# Sondheimer oscillations of a metal foil in a perpendicular field

## What I want to show

I take a foil that fills $0<z<d$, with $\mathbf B=B\hat z$, $B>0$, along its normal and a weak static field $\mathbf E$ in its plane. Carriers have charge $-e$, with $e>0$. A bar denotes an average over the thickness, and $\bar J_\alpha=\sigma_{\alpha\beta}E_\beta$ defines the film conductivity. I work with

$$S=\sigma_{xx}+i\sigma_{xy}.$$

There are two claims.

1. For a spherical Fermi surface and diffuse surfaces, $S$ follows from the zero-field Fuchs formula when $k=d/l$ is replaced by
$$\kappa=\frac dl+i\frac d{r_c},\qquad r_c=\frac{\hbar k_F}{eB}.$$
The replacement acts on the Fuchs function and on the bulk conductivity in front of it.

2. The resistance has a part that oscillates in $B$, with a decaying amplitude and the period
$$\Delta B=\frac{\hbar}{ed}\left|\frac{\partial A}{\partial k_z}\right|_*.$$
Here $A(k_z)$ is the area of the Fermi-surface section normal to $\mathbf B$, and the star marks an extremal value of $|\partial A/\partial k_z|$ or its value at a limiting point, where the section shrinks to zero. For a sphere this is $2\pi\hbar k_F/(ed)$.

## Kinematics that both routes share

I assume one closed, smooth, electron-like Fermi surface with rotation symmetry about $\hat z$ and one orbit at each $k_z$. Let $A'=\partial A/\partial k_z$ at fixed energy. The section is a circle of radius $k_\perp$, so $A=\pi k_\perp^2$. The cyclotron mass is

$$m_c=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial\varepsilon},$$

and differentiating the energy gives

$$v_\perp=\frac{\hbar k_\perp}{m_c},\qquad v_z=-\frac{\hbar A'}{2\pi m_c}.$$

I write $v_+=v_x+iv_y=v_\perp e^{i\varphi}$. The Lorentz force $\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B$ gives $\dot\varphi=\omega_c=eB/m_c$, while $k_z$ stays fixed. An electron that crosses the whole foil therefore turns through the angle

$$\psi(k_z)=\frac{\omega_c d}{|v_z|}=\frac{2\pi eBd}{\hbar|A'|}.$$

The mass has dropped out. This is where the area derivative enters.

At low temperature $-\partial f_0/\partial\varepsilon$ becomes $\delta(\varepsilon-\varepsilon_F)$. With two spin states, the sum over states per volume is

$$\int\frac{2\,d^3k}{(2\pi)^3}\,\delta(\varepsilon-\varepsilon_F)\,(\cdots)=\frac1{2\pi^2\hbar^2}\int dk_z\,m_c\,\langle\cdots\rangle_\varphi .$$

**From conductivity to resistance.** Rotation symmetry gives $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$. With $\bar J_+=\bar J_x+i\bar J_y$ and $E_+=E_x+iE_y$, this reads $\bar J_+=S^*E_+$. If no net transverse current flows, $\bar J_y=0$ and

$$\rho_{xx}=\frac{E_x}{\bar J_x}=\mathrm{Re}\,\frac1S .$$

I split $S=S_{\rm sm}+S_{\rm osc}$ into a smooth and an oscillating part. To first order in the latter,

$$\delta\rho=-\mathrm{Re}\,\frac{S_{\rm osc}}{S_{\rm sm}^2}.$$

Since $S_{\rm sm}$ does not oscillate, the resistance inherits the period of $S_{\rm osc}$. It remains to find $S$, which I do twice.

## Route A: solve the Boltzmann equation in the foil

### The distribution

I write $f=f_0+(-\partial f_0/\partial\varepsilon)\,\Phi$ and use a constant relaxation time $\tau$. The linearised stationary equation is

$$v_z\frac{\partial\Phi}{\partial z}+\omega_c\frac{\partial\Phi}{\partial\varphi}+\frac{\Phi}{\tau}=-e\,\mathbf E\cdot\mathbf v .$$

The drive is $\mathbf E\cdot\mathbf v=\mathrm{Re}(E_+^*v_+)$, so I try

$$\Phi=-e\,\mathrm{Re}\left[E_+^*\,v_+\,\chi(z,k_z)\right].$$

Because $\partial v_+/\partial\varphi=iv_+$, the angular derivative turns into a factor:

$$v_z\frac{\partial\chi}{\partial z}+\frac{\chi}{\tilde\tau}=1,\qquad \frac1{\tilde\tau}=\frac1\tau+i\omega_c .$$

The magnetic field has become an imaginary part of the scattering rate. This is the origin of the replacement rule.

A diffuse surface sends electrons back with no memory of their in-plane direction. Hence $\chi=0$ at $z=0$ for $v_z>0$, and $\chi=0$ at $z=d$ for $v_z<0$. If $\zeta$ is the distance from the surface the electron has left,

$$\chi=\tilde\tau\left[1-e^{-\zeta/(|v_z|\tilde\tau)}\right].$$

The angular average of $\Phi$ vanishes. No charge accumulates, so no field along $z$ is needed, and the collision term conserves particle number. A static field has no curl, so the in-plane $\mathbf E$ is independent of $z$.

### The current

In $\bar J_+=-e\sum v_+\Phi$ the term with $v_+^2$ averages to zero over $\varphi$. What remains is $\bar J_+=\tfrac12e^2E_+\sum v_\perp^2\bar\chi^*$. Comparison with $\bar J_+=S^*E_+$ and the sum over states give

$$S=\frac{e^2}{4\pi^3}\int dk_z\,\frac{A}{m_c}\,\bar\chi,\qquad
\bar\chi=\tilde\tau\left[1-\frac{1-e^{-q}}{q}\right],$$

$$q=\frac{d}{|v_z|\tilde\tau}=\frac{d}{|v_z|\tau}+i\psi(k_z).$$

### The sphere and the Fuchs function

For a sphere with mass $m$ I set $k_z=k_Fu$. Then $|v_z|=v_F|u|$ and $A=\pi k_F^2(1-u^2)$. The density is $n=k_F^3/(3\pi^2)$, and $l=v_F\tau$. For $u>0$ I have $q=\kappa/u$, with $\tilde\tau=d/(v_F\kappa)$. Both signs of $u$ contribute equally. With the constant

$$\sigma_d=\frac{ne^2d}{\hbar k_F}$$

the result is

$$S=\sigma_d\,\frac{F(\kappa)}{\kappa},\qquad
F(\kappa)=\frac32\int_0^1(1-u^2)\left[1-\frac u\kappa\left(1-e^{-\kappa/u}\right)\right]du .$$

Substituting $t=1/u$ brings this to the Fuchs form

$$F(\kappa)=1-\frac3{2\kappa}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)\left(1-e^{-\kappa t}\right)dt .$$

At $B=0$ it reduces to $\sigma_0F(d/l)$, where $\sigma_0=\sigma_d\,l/d$ is the bulk conductivity. At $B\neq0$ the prefactor changes too: $\sigma_d/\kappa=\sigma_0/(1+i\omega_c\tau)$. This proves the first claim.

### The oscillating part of the sphere

I separate the exponential:

$$\frac{F(\kappa)}\kappa=\frac1\kappa-\frac3{8\kappa^2}+\frac3{2\kappa^2}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)e^{-\kappa t}\,dt .$$

For large $|\kappa|$ the last integral is governed by its end point $t=1$. There the bracket equals $2(t-1)$ to first order, so the integral tends to $2e^{-\kappa}/\kappa^2$. Therefore

$$S_{\rm osc}\simeq3\sigma_d\,\frac{e^{-\kappa}}{\kappa^4}.$$

Its phase is $-d/r_c=-eBd/(\hbar k_F)$, which advances by one turn when $B$ grows by

$$\Delta B=\frac{2\pi\hbar k_F}{ed}.$$

In the resistance I use $S_{\rm sm}\simeq\sigma_d/\kappa$ at leading order. Then

$$\delta\rho\simeq-\frac3{\sigma_d}\,\mathrm{Re}\,\frac{e^{-\kappa}}{\kappa^2}
\;\longrightarrow\;
\frac3{\sigma_d}\,e^{-d/l}\left(\frac{r_c}{d}\right)^2\cos\frac d{r_c}.$$

The last form is the leading term for $B\to\infty$ at fixed $d/l$. The conductivity oscillation falls as $B^{-4}$ and the resistance oscillation as $B^{-2}$.

### The general surface

The exponential in $\bar\chi$ contributes

$$S_{\rm osc}=\frac{e^2}{4\pi^3d}\int dk_z\,\frac{A|v_z|}{m_c}\,\tilde\tau^{\,2}\,
e^{-d/(|v_z|\tau)}\,e^{-i\psi(k_z)} .$$

The phase $\psi$ is proportional to $B$. At large $B$ the contributions of neighbouring $k_z$ cancel except near two kinds of point.

**Extremal values.** Where $|A'|$ has a simple nonzero extremum at $k_*$, $\psi$ is stationary. If $G$ denotes the smooth factor multiplying $e^{-i\psi}$, stationary phase gives

$$\int G\,e^{-i\psi}dk_z\simeq G(k_*)\sqrt{\frac{2\pi}{|\psi''(k_*)|}}\;e^{-i\psi(k_*)\mp i\pi/4},$$

with the upper sign for $\psi''>0$. The root supplies $B^{-1/2}$ and $\tilde\tau^{\,2}$ supplies $B^{-2}$, so $S_{\rm osc}\propto B^{-5/2}$.

**Limiting points.** At an end of the surface $A$ vanishes linearly with the distance $p$ from the end. If $\psi$ has a nonzero slope $\psi_1$ there, the end contributes an integral of the form

$$\int_0 p\,e^{-i\psi_1p}\,dp\;\longrightarrow\;-\frac1{\psi_1^2}.$$

The arrow denotes the contribution of the end $p=0$. Since $\psi_1\propto B$, this supplies $B^{-2}$. Together with $\tilde\tau^{\,2}$ it gives $B^{-4}$, as for the sphere.

Where $A'=0$, $v_z$ vanishes. The factor $e^{-d/(|v_z|\tau)}$ then goes to zero together with all its derivatives, and no oscillating term arises.

In both cases the oscillation carries $e^{-i\psi_*}$, with $\psi_*=2\pi eBd/(\hbar|A'|_*)$. Setting the change of $\psi_*$ to $2\pi$ yields

$$\Delta B=\frac{\hbar}{ed}|A'|_* .$$

For the sphere $A'=-2\pi k_z$, and the limiting point $k_z=k_F$ returns $2\pi\hbar k_F/(ed)$.

## Route B: follow velocity memory in equilibrium

Now I solve no transport equation. I switch $\mathbf E$ off and ask how long an electron remembers its in-plane velocity.

### The Kubo formula for the foil

For independent electrons on semiclassical paths, with energy-conserving collisions and a stationary equilibrium, the Kubo formula reads

$$\sigma_{\alpha\beta}=e^2\int_0^d\frac{dz}d\int\frac{2\,d^3k}{(2\pi)^3}\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\int_0^\infty dt\;\langle v_\alpha(t)\rangle\,v_\beta(0).$$

The bracket is the mean velocity at time $t$ of an electron that starts at $(z,\mathbf k)$.

An electron keeps its velocity memory while it has met neither a bulk scatterer nor a surface. Each such event randomises the in-plane direction, and the mean in-plane velocity is zero afterwards. Two probabilities are needed.

- The electron avoids bulk scattering up to time $t$ with probability $e^{-t/\tau}$.
- Equilibrium fills the thickness uniformly. A fraction $1-|v_z|t/d$ has not reached a surface by time $t$, as long as $t<d/|v_z|$. Later the fraction is zero.

A surviving electron has turned through $\omega_ct$. For $S$ I need $v_x(t)\,v_+(0)$. Writing $v_x=\tfrac12(v_++v_+^*)$, I find that the average over the starting angle leaves $\tfrac12v_\perp^2e^{-i\omega_ct}$. With the sum over states,

$$S=\frac{e^2}{4\pi^3}\int dk_z\,\frac A{m_c}\int_0^{d/|v_z|}dt\left(1-\frac{|v_z|t}d\right)e^{-t/\tau-i\omega_ct}.$$

### The sphere: a memory function with a hidden break

I measure time in units of the shortest crossing time, $s=tv_F/d$. The damping and the rotation combine into $e^{-\kappa s}$, and

$$S=\sigma_d\int_0^\infty e^{-\kappa s}\,C(s)\,ds,\qquad
C(s)=\frac32\int_0^{\min(1,1/s)}(1-u^2)(1-us)\,du .$$

The upper limit excludes electrons that have already reached a surface. The integral is elementary:

$$C(s)=\begin{cases}1-\dfrac{3s}8,&s\le1,\\ \dfrac3{4s}-\dfrac1{8s^3},&s\ge1.\end{cases}$$

So $S$ is $\sigma_d$ times the Laplace transform of a function that contains neither $B$ nor $\tau$. Both enter through $\kappa$. The zero-field transform, taken at $k=d/l$, therefore gives the result in a field when $k$ becomes $\kappa$. To identify it with the Fuchs formula, I do the $s$ integral before the $u$ integral:

$$\int_0^{1/u}(1-us)e^{-\kappa s}ds=\frac1\kappa\left[1-\frac u\kappa\left(1-e^{-\kappa/u}\right)\right].$$

The average over $u$ is then $F(\kappa)/\kappa$. This is the first claim again.

The period comes from the point $s=1$, when the fastest electrons along $z$ have all reached a surface. From the two branches I find that $C$, $C'$ and $C''$ are continuous there, with values $5/8$, $-3/8$ and $0$. The third derivative jumps from $0$ to

$$C'''(s)=\frac32\left(\frac5{s^6}-\frac3{s^4}\right)\quad(s>1),\qquad C'''(1^+)=3 .$$

I integrate by parts four times on each side of the break. The end $s=0$ gives $1/\kappa-3/(8\kappa^2)$, and the break gives the jump divided by $\kappa^4$:

$$\frac S{\sigma_d}=\frac1\kappa-\frac3{8\kappa^2}+\frac{3e^{-\kappa}}{\kappa^4}
+\frac1{\kappa^4}\int_1^\infty e^{-\kappa s}C''''(s)\,ds .$$

One more integration by parts shows that the last term is smaller than the third by a factor of order $1/|\kappa|$. The oscillating part is $3\sigma_de^{-\kappa}/\kappa^4$, with the coefficient of Route A. Its phase again gives $\Delta B=2\pi\hbar k_F/(ed)$, and division by $S_{\rm sm}^2$ gives the same $\delta\rho$.

### The general surface: a Fourier transform in the field

On a general surface $m_c$ can depend on $k_z$, so time is an awkward clock. I use the turned angle per field, $\lambda=et/m_c$, for which $\omega_ct=B\lambda$. Then

$$S(B)=\int_0^\infty d\lambda\,e^{-iB\lambda}\,W(\lambda),$$

$$W(\lambda)=\frac e{4\pi^3}\int_{\Lambda>\lambda}dk_z\,A\,e^{-m_c\lambda/(e\tau)}\left(1-\frac\lambda{\Lambda(k_z)}\right),\qquad
\Lambda=\frac{2\pi ed}{\hbar|A'|}.$$

The function $W$ does not contain $B$. Hence $S(B)$ is a one-sided Fourier transform, and its oscillations at large $B$ come from values $\lambda_*>0$ where $W$ is not smooth.

As $\lambda$ grows, the region $\Lambda>\lambda$ shrinks. Its boundary moves smoothly unless $\lambda$ passes an extremal value of $\Lambda$ or its value at an end of the surface. These are the extremal and limiting values of $|A'|$. Sections with $A'=0$ have $\Lambda=\infty$ and produce no break at finite $\lambda$.

The strength of the break follows by counting powers.

- Near a simple extremum the width of the region that enters or leaves grows as $|\lambda-\lambda_*|^{1/2}$, and the integrand there is of order $|\lambda-\lambda_*|$. The singular term has power $3/2$.
- Near a limiting point the width, the area $A$ and the bracket are each linear in $\lambda-\lambda_*$. The singular term has power $3$.

A term $(\lambda-\lambda_*)^p$ that starts at $\lambda_*$ contributes

$$\frac{\Gamma(p+1)\,e^{-iB\lambda_*}}{(iB)^{p+1}} .$$

A term on the other side of $\lambda_*$ has the same power of $B$ and the same $e^{-iB\lambda_*}$. The amplitudes fall as $B^{-5/2}$ and $B^{-4}$, as before. The period is

$$\Delta B=\frac{2\pi}{\lambda_*}=\frac{\hbar}{ed}|A'|_* ,$$

which is the second claim.

## Numbers for a model foil

I take a model metal foil with $d=$ 50 µm, a spherical Fermi surface of assumed radius $k_F=$ 15 nm$^{-1}$ and an assumed mean free path $l=$ 50 µm. The numbers below belong to this model. The period is

$$\Delta B=\frac{2\pi\hbar k_F}{ed},$$

which comes to 1.24 T.

To see the period in the resistance itself, I evaluate $\mathrm{Re}(1/S)$ from the full Fuchs formula at three fields half a period apart, the middle one at 10 periods. With $\rho_0=1/\sigma_0$:

- at $B=$ 11.8 T, $\rho_{xx}/\rho_0=$ 1.374723;
- at $B=$ 12.4 T, $\rho_{xx}/\rho_0=$ 1.375295;
- at $B=$ 13.0 T, $\rho_{xx}/\rho_0=$ 1.374772.

The middle value lies above both neighbours, as $\cos(d/r_c)$ requires. Half its excess over their mean is 2.74 × 10⁻⁴ in units of $\rho_0$. The leading formula gives the amplitude

$$\frac{\delta\rho}{\rho_0}=\frac{3l}{d}\,e^{-d/l}\left(\frac{r_c}d\right)^2,$$

which at the middle field equals 2.80 × 10⁻⁴.

The full Fuchs formula puts the maxima of $\delta\rho/\rho_0$ at slightly higher fields than the leading formula with its factor $\cos(d/r_c)$, and the offset shrinks as $B$ grows. Both are plotted against $B$ for the model foil, with $d=$ 50 µm, $l=$ 50 µm and $k_F=$ 15 nm$^{-1}$ held fixed. For the full curve I subtract from $\mathrm{Re}(1/S)$ its smooth part, obtained with $S_{\rm sm}=\sigma_d[1/\kappa-3/(8\kappa^2)]$.

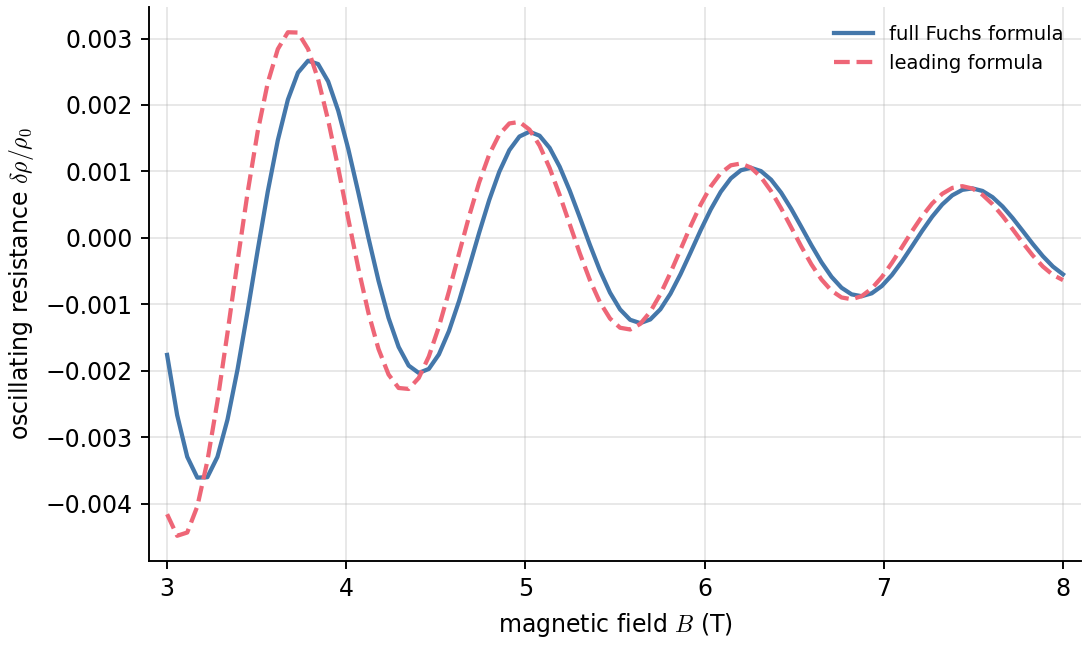

The area formula also handles an ellipsoid with half-axis $k_1$ in the plane and $k_3$ along $\mathbf B$. Its section is $A=\pi k_1^2(1-k_z^2/k_3^2)$, so the limiting point gives

$$\Delta B=\frac{2\pi\hbar k_1^2}{ed\,k_3}.$$

Stretching the surface along the field at fixed $k_1$ shortens the period.

## What each route assumes

**Both routes** use semiclassical orbits, a uniform thickness, low temperature, a constant $\tau$, fully diffuse surfaces and one closed Fermi surface with rotation symmetry about $\mathbf B$. They share the orbit kinematics and the count of states. The Fuchs formula is derived here for a spherical surface with an isotropic mass. The period is a large-field statement: $|\kappa|\gg1$ for the sphere, and many turns per crossing for the general surface.

**Route A** assumes that the linearised Boltzmann equation holds at every depth and that the diffuse surface can be written as a condition on the outgoing distribution. Its decay powers are derived for a smooth integrand in $k_z$, with a simple extremum of $|A'|$ or a nonzero slope of $\psi$ at the limiting point.

**Route B** assumes linear response about a stationary equilibrium, a uniform filling of the thickness and energy-conserving collisions. It needs each bulk or surface collision to erase the mean in-plane velocity. It needs no distribution function in the presence of $\mathbf E$. Its general period rests on the breaks of $W(\lambda)$, and its decay powers are derived under the same conditions on $|A'|$.